# Why does the breathing frequency of trapped electrons run from $2\omega_0$ to $\sqrt3\,\omega_0$?

Take $N$ electrons in an isotropic harmonic trap of frequency $\omega_0$, repelling each other by Coulomb's law. I would like the frequency of the monopole ("breathing") mode without solving for the excited states. How do sum rules lead to

$$\omega_b^2=\omega_0^2\left(3+\frac{T}{V_{\rm trap}}\right),$$

and in what sense is this a bound? Also, how does it give the plasma frequency for a large sodium jellium sphere, whose dipole mode is at $\omega_p/\sqrt3$?

---

## Answer

The frequency $\omega_b$ is a weighted root mean square of the monopole excitation frequencies, so it cannot lie below the lowest of them. It can be written in terms of ground-state energies because the commutator of the Hamiltonian with $\sum_i r_i^2$ generates a uniform change of scale.

### 1. Premises and notation

Take $N\ge2$ nonrelativistic electrons of mass $m_e$ in three dimensions, with no magnetic field, and let $e^2$ stand for the squared elementary charge divided by $4\pi\varepsilon_0$. The Hamiltonian is $H=\hat T+\hat V+\hat W$, with

$$\hat T=-\frac{\hbar^2}{2m_e}\sum_i\nabla_i^2,\qquad \hat V=\frac{m_e\omega_0^2}{2}\sum_i r_i^2,\qquad \hat W=\sum_{i<j}\frac{e^2}{|\mathbf r_i-\mathbf r_j|}.$$

The trap is harmonic at all distances, so the spectrum is discrete. Let $\psi_0=|0\rangle$ be a normalised ground state with energy $E_0$. Its expectation values of the three terms are $T$, $V\equiv V_{\rm trap}$ and $W$. In particular, $T$ is the kinetic energy of the interacting state.

A weak modulation of the trap stiffness adds a term $f(t)F$ to $H$, where

$$F=\sum_i r_i^2 .$$

By the Kubo formula, the linear response of $\langle F\rangle$ to $f$ is

$$\chi(\omega)=\sum_n\frac{2\hbar\omega_n\,|\langle n|F|0\rangle|^2}{(\hbar\omega+i0)^2-(\hbar\omega_n)^2},\qquad \hbar\omega_n=E_n-E_0 ,$$

where sums over $n$ cover the states with $E_n>E_0$. A *monopole excitation* is such a state with $\langle n|F|0\rangle\ne0$, so its frequency is a pole of $\chi$. Define the moments

$$m_k=\sum_n(\hbar\omega_n)^k|\langle n|F|0\rangle|^2=\langle0|F(H-E_0)^kF|0\rangle,\qquad k\ge1,$$

where the second form follows from completeness. We assume that $m_3$ is finite.

### 2. Why the ratio is an upper bound

The weights $w_n=\hbar\omega_n|\langle n|F|0\rangle|^2/m_1$ are non-negative and sum to one. If $\omega_{\min}$ is the lowest monopole frequency, then

$$\omega_b^2\equiv\frac{m_3}{\hbar^2m_1}=\sum_n w_n\,\omega_n^2\ \ge\ \omega_{\min}^2 . \tag{1}$$

Equality holds if and only if all the weight sits at $\omega_{\min}$.

### 3. The first moment

Both potential terms commute with $F$. For the kinetic term, use $\nabla^2(r^2\psi)-r^2\nabla^2\psi=6\psi+4\,\mathbf r\cdot\nabla\psi$ for each electron. This gives

$$[H,F]=-\frac{2\hbar^2}{m_e}D,\qquad D=\sum_i\left(\mathbf r_i\cdot\nabla_i+\frac32\right). \tag{2}$$

Since $F$ is homogeneous of degree two, $[D,F]=2F$, and therefore $[F,[H,F]]=(4\hbar^2/m_e)F$.

Expanding the same double commutator in the ground state gives $2\langle FHF\rangle-2E_0\langle F^2\rangle=2m_1$. With $V=m_e\omega_0^2\langle F\rangle/2$, we obtain

$$m_1=\frac{2\hbar^2}{m_e}\langle F\rangle=\frac{4\hbar^2}{m_e^2}\,\frac{V}{\omega_0^2}. \tag{3}$$

### 4. The third moment and the virial theorem

Because $(H-E_0)\psi_0=0$, equation (2) implies

$$(H-E_0)F\psi_0=[H,F]\psi_0=-\frac{2\hbar^2}{m_e}D\psi_0 .$$

Of the three factors $H-E_0$ in $m_3$, let one act to the left and one to the right:

$$m_3=\left(\frac{2\hbar^2}{m_e}\right)^2\langle D\psi_0|H-E_0|D\psi_0\rangle . \tag{4}$$

To evaluate this matrix element, introduce the scaled state

$$\psi_\eta(\mathbf r_1,\dots,\mathbf r_N)=e^{3N\eta/2}\,\psi_0(e^\eta\mathbf r_1,\dots,e^\eta\mathbf r_N),$$

where $e^\eta$ is the exponential function and spin labels are suppressed. This state is normalised and antisymmetric for every real $\eta$, and its derivative with respect to $\eta$ at $\eta=0$ is $D\psi_0$. We now compute its energy $E(\eta)$ in two ways.

**By expansion.** Insert $\psi_\eta=\psi_0+\eta D\psi_0+\dots$ into $\langle\psi_\eta|H-E_0|\psi_\eta\rangle$. Every term with $\psi_0$ on either side vanishes, which leaves

$$E(\eta)-E_0=\eta^2\langle D\psi_0|H-E_0|D\psi_0\rangle+o(\eta^2).$$

Thus $E'(0)=0$, and the matrix element in (4) equals $E''(0)/2$.

**By changing variables.** Substitute $\mathbf r_i'=e^\eta\mathbf r_i$ in the integrals. The operators $\hat T$, $\hat V$ and $\hat W$ scale as length to the powers $-2$, $2$ and $-1$, so

$$E(\eta)=Te^{2\eta}+Ve^{-2\eta}+We^{\eta}.$$

The condition $E'(0)=0$ is then the virial theorem,

$$2(T-V)+W=0. \tag{5}$$

Using it to eliminate $W$ from the second derivative gives

$$E''(0)=4(T+V)+W=2\left(3+\frac{T}{V}\right)V,$$

and (4) becomes

$$m_3=\frac{2\hbar^4}{m_e^2}E''(0)=\frac{4\hbar^4}{m_e^2}\left(3+\frac{T}{V}\right)V. \tag{6}$$

### 5. The result

Divide (6) by $\hbar^2$ times (3), and use (1):

$$\boxed{\ \omega_{\min}^2\le\omega_b^2=\omega_0^2\left(3+\frac{T}{V}\right)=\omega_0^2\left(4-\frac{W/2}{V}\right)\ } \tag{7}$$

The last form follows from (5). Since $T>0$ and $W\ge0$,

$$\sqrt3\,\omega_0<\omega_b\le2\omega_0 .$$

This interval constrains $\omega_b$. For $\omega_{\min}$, equation (7) provides an upper bound.

### 6. The two limits

**No interaction.** With $W=0$, equation (5) gives $T=V$, so $\omega_b=2\omega_0$. The operator $F$ is quadratic in the oscillator ladder operators and changes the energy by $0$ or $\pm2\hbar\omega_0$. All the weight therefore lies at $2\omega_0$, and the bound is attained.

**Classical limit.** Let $\hbar\to0$ with $N$, $m_e$, $\omega_0$ and the charge fixed. As a function of the positions, $\hat V+\hat W$ has a minimum $U_0>0$ at a set of distinct points $\mathbf r_i^0$.

As a trial state, take a Slater determinant of non-overlapping packets of width $\sigma$ centred on these points. Its energy is $U_0+O(\sigma^2)+O(\hbar^2/\sigma^2)$. Choosing $\sigma\propto\sqrt\hbar$, the variational principle gives $E_0\le U_0+O(\hbar)$.

Now $V+W\ge U_0$ implies $T\le E_0-U_0$, while (5) implies $V\ge W/2$ and thus $V\ge(V+W)/3\ge U_0/3$. Hence

$$\frac TV\le\frac{3(E_0-U_0)}{U_0}\to0,\qquad \omega_b\to\sqrt3\,\omega_0 .$$

This frequency is a normal mode of the classical system. At equilibrium, the Coulomb force on particle $i$ balances the trap and equals $m_e\omega_0^2\mathbf r_i^0$. For the motion $\mathbf r_i=\lambda(t)\,\mathbf r_i^0$, that force is divided by $\lambda^2$, so all of Newton's equations reduce to

$$\ddot\lambda=-\omega_0^2\left(\lambda-\lambda^{-2}\right).$$

Linearising about $\lambda=1$ gives $\delta\ddot\lambda=-3\omega_0^2\,\delta\lambda$.

### 7. With interaction, the bound is strict

Introduce the scaled centre-of-mass coordinate $\mathbf Q=N^{-1/2}\sum_i\mathbf r_i$. Then $F=Q^2+F_{\rm rel}$, and $H$ separates into a relative part and an oscillator in $\mathbf Q$ of mass $m_e$ and frequency $\omega_0$. In the ground state, this oscillator has potential energy $V_c=\tfrac34\hbar\omega_0$.

The term $Q^2$ excites the oscillator by $2\hbar\omega_0$, whereas $F_{\rm rel}$ excites the relative motion. Equation (3), applied to the oscillator alone, shows that its transition carries the weight $p=V_c/V$. Applying the argument of (1) to the remaining weight $1-p$ gives

$$\omega_{\min}^2\le\frac{\omega_b^2-4p\,\omega_0^2}{1-p}=\omega_0^2\left(3+\frac{T-V_c}{V-V_c}\right).$$

For $W>0$, equation (5) gives $T<V$, so the right-hand side is smaller than $\omega_b^2$.

### 8. The jellium sphere

Let the electrons neutralise a uniform positive sphere of number density $n=3/(4\pi r_s^3)$ and radius $R=r_sN^{1/3}$. By Gauss's law, the potential energy of an electron inside this background is

$$v(r)=-\frac{Ne^2}{2R^3}\left(3R^2-r^2\right).$$

As a premise of the model, we continue this parabola beyond $R$ and drop the constant. Equation (7) then applies, with

$$\omega_0^2=\frac{Ne^2}{m_eR^3}=\frac{\omega_p^2}{3},\qquad \omega_p^2=\frac{4\pi ne^2}{m_e}.$$

A uniform electric field couples to $\mathbf Q$, so the dipole (Mie) frequency is $\omega_{\rm Mie}=\omega_0$. The classical breathing frequency is therefore $\sqrt3\,\omega_{\rm Mie}=\omega_p$.

To estimate $T/V$, we make a second premise: the electrons fill a sphere of radius $sR$ uniformly, with Thomas–Fermi kinetic energy and Hartree plus Dirac exchange interaction energy. With $k_F=(9\pi/4)^{1/3}/r_s$, $v_F=\hbar k_F/m_e$ and a mean square radius of $\tfrac35s^2R^2$, the energies are

$$T=\frac{3Nm_ev_F^2}{10\,s^2},\qquad V=\frac{3}{10}Nm_e\omega_0^2R^2s^2,\qquad W=\frac1s\left(\frac{3N^2e^2}{5R}-\frac{3Ne^2k_F}{4\pi}\right).$$

They scale with length as in section 4, so minimising their sum over $s$ enforces the virial theorem (5). That condition reads

$$s^4=t+(1-b)\,s,\qquad t=\frac{v_F^2}{\omega_0^2R^2},\qquad b=\frac{5k_FR}{4\pi N},$$

and it has one positive root by Descartes' rule of signs. Since $T/V=t/s^4$, equation (7) gives

$$\omega_b^2=\omega_p^2+\frac{v_F^2}{s^4R^2}. \tag{8}$$

At fixed $r_s$, both $t$ and $b$ fall as $N^{-2/3}$. For a large sphere, therefore, $s\to1$ and $\omega_b\to\omega_p$. The bound in (7) requires the true ground-state $T$ and $V$, so (8) is the model's estimate of that bound.

**Numerical illustration.** Model a sodium sphere by $N=$ 1000 electrons and an assumed $r_s$ of 4 Bohr radii. The values below belong to this model.

| Quantity | Value |
|---|---|
| Radius $R$ | 2.12 nm |
| $\hbar\omega_{\rm Mie}$ | 3.401 eV |
| $\hbar\omega_p=\sqrt3\,\hbar\omega_{\rm Mie}$ | 5.891 eV |
| Scale factor $s$ | 1.0005 |
| $T/N$ | 1.88 eV |
| $V/N$ | 204 eV |
| $T/V$ | 0.00919 |

The breathing energy is $\hbar\omega_b=$ 5.900 eV. It lies 0.15 % above the classical value $\hbar\omega_p$ and below the non-interacting value $2\hbar\omega_{\rm Mie}=$ 6.803 eV.

The breathing frequency falls towards $\omega_p=\sqrt3\,\omega_{\rm Mie}$ as the sphere grows, and it lies closer to the non-interacting value $2\omega_{\rm Mie}$ the smaller and denser the sphere is. The curves show the estimate (8), in units of $\omega_{\rm Mie}$, against $N$ at fixed $r_s$, for sodium ($r_s=$ 4 Bohr radii) and for two higher densities.

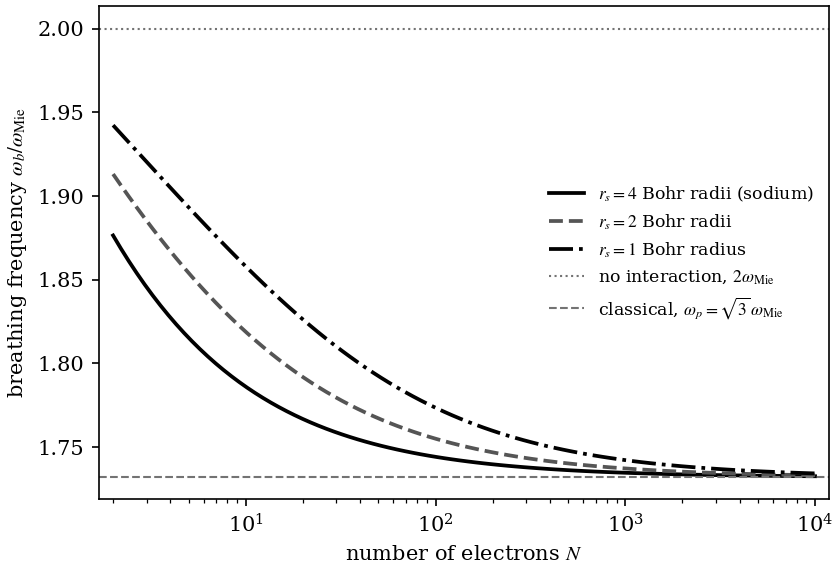

